Appendix: Response of a charged gate to changes after plasma extinction

**Model and discharge law**

A gate on 7 nm of SiO₂ is connected to a large aluminium antenna. When the plasma goes out, the node is isolated, holds negative charge and can discharge only through the gate oxide. E denotes the magnitude of the oxide field and t the time since extinction. The Fowler–Nordheim current density is

J = A E² exp(−B/E),

with constant A and B, a uniform field and no charge trapped in the oxide. A change of gate voltage is taken to fall entirely across the oxide.

Let k be the total node capacitance divided by the gate-oxide capacitance, and ε the oxide permittivity. Charge balance per unit gate area gives

kε dE/dt = −A E² exp(−B/E).

With u = B/E and τ = εk/(AB), this becomes du/dt = exp(−u)/τ. Integration from the initial field E₀ yields

E(t) = B / ln[exp(B/E₀) + t/τ].

Define t₀ = τ exp(B/E₀). The logarithm equals ln(t/τ) + ln(1 + t₀/t), and its second term tends to zero for t ≫ t₀. The late field then no longer depends on E₀:

E(t) → B / ln[ABt/(εk)].

The antenna lies on field oxide of thickness D and has r times the gate area. With parallel plates, equal permittivities and gate-oxide thickness d, k = 1 + rd/D.

**Question**

The reference case has E₀ = 1.2 V/nm, r = 1000 and a waiting time of 10 s. How does the oxide field at the end of the wait respond to each of these changes, made one at a time?

(a) E₀ is lowered to 1.0 V/nm.
(b) The antenna area ratio r is raised to 2000.
(c) The wait is extended to 100 s.
(d) The gate oxide is thickened to 10 nm, with E₀, r and D unchanged.

The assumed model parameters are A = 10⁻⁶ A/V², B = 25 V/nm, D = 700 nm, a relative oxide permittivity of 3.9 and an electron barrier of 3.2 eV at the gate.

**Prediction by reasoning**

(a) The field falls, but very little. A node that starts at a higher field first discharges to the lower starting field and then follows the same curve with a delay. At late times this delay is a small fraction of the wait. For t much longer than both values of t₀, the change is

ΔE ≈ −(E²/B)(t₀′ − t₀)/t,

where the prime marks the changed case.

(b) The field rises. At a given field the current density is unchanged, while more charge must leave per unit drop in field. The differential equation contains time only as t/k, so a larger k acts as a shorter wait.

(c) The field falls, because the discharge has continued for longer.

(d) The field rises. A thicker gate oxide lowers the gate capacitance but leaves the antenna capacitance unchanged, so k increases. The oxide voltage Ed rises by a larger factor than d, since both E and d increase.

For (b) to (d), let f be the factor by which t/k changes. The late law gives

B/E′ − B/E = ln f, or E′ = E / [1 + (E/B) ln f].

The values of |ln f| are 0.647 for (b), 2.30 for (c) and 0.329 for (d). The longer wait must therefore have the largest effect of the three, and the thicker oxide the smallest.

**Calculation**

In the reference case k = 11 and t₀ = 1.70 × 10⁻⁵ s. The full discharge law gives E = 0.7327 V/nm after the wait, which is an oxide voltage of 5.13 V.

(a) The field falls by 2310 V/m, a relative change of 3.2 × 10⁻⁶.

(b) With k = 21, the field rises by 0.0142 V/nm to 0.7469 V/nm.

(c) The field falls by 0.0463 V/nm to 0.6864 V/nm.

(d) With k = 15.3, the field rises by 0.00713 V/nm to 0.7398 V/nm. The oxide voltage rises to 7.40 V.

The reciprocal-field rule reproduces the fields in (b) to (d) to within one part in a million. The lowest final oxide voltage, 4.80 V in case (c), still exceeds the assumed barrier height divided by the elementary charge. The barrier thus remains triangular throughout, as the Fowler–Nordheim law requires.

The curves for the two initial fields start apart and merge well before the end of the reference wait, whereas the curve for the larger antenna separates from the reference and stays slightly above it. Plotted is the oxide field from the full discharge law against the time since extinction, for the reference case and for changes (a) and (b), with the gate oxide kept at 7 nm and the field oxide at 700 nm. Change (c) is read along the reference curve, from the marked wait of 10 s to the right edge at 100 s.

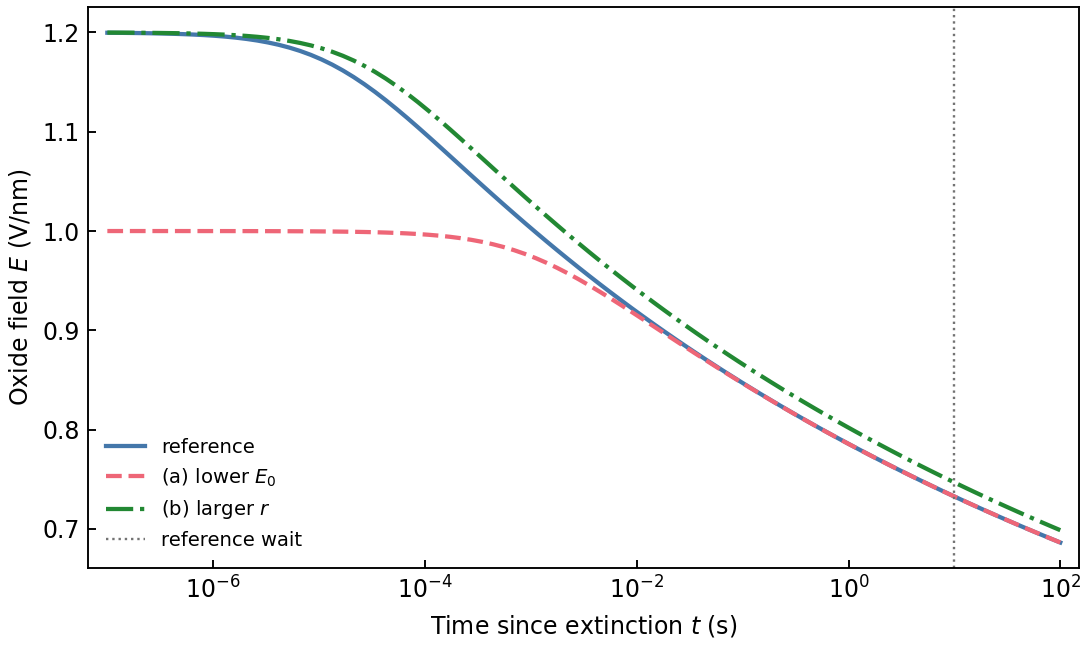

**Field and transported charge**

The weak response in (a) concerns the late field, not the whole stress history. Integrating the current gives the charge passed per unit gate area:

Q = kε(E₀ − E).

Lowering E₀ as in (a) reduces Q from 0.178 to 0.102 C/m². The two nodes end at nearly the same field, but their oxides have carried different amounts of charge.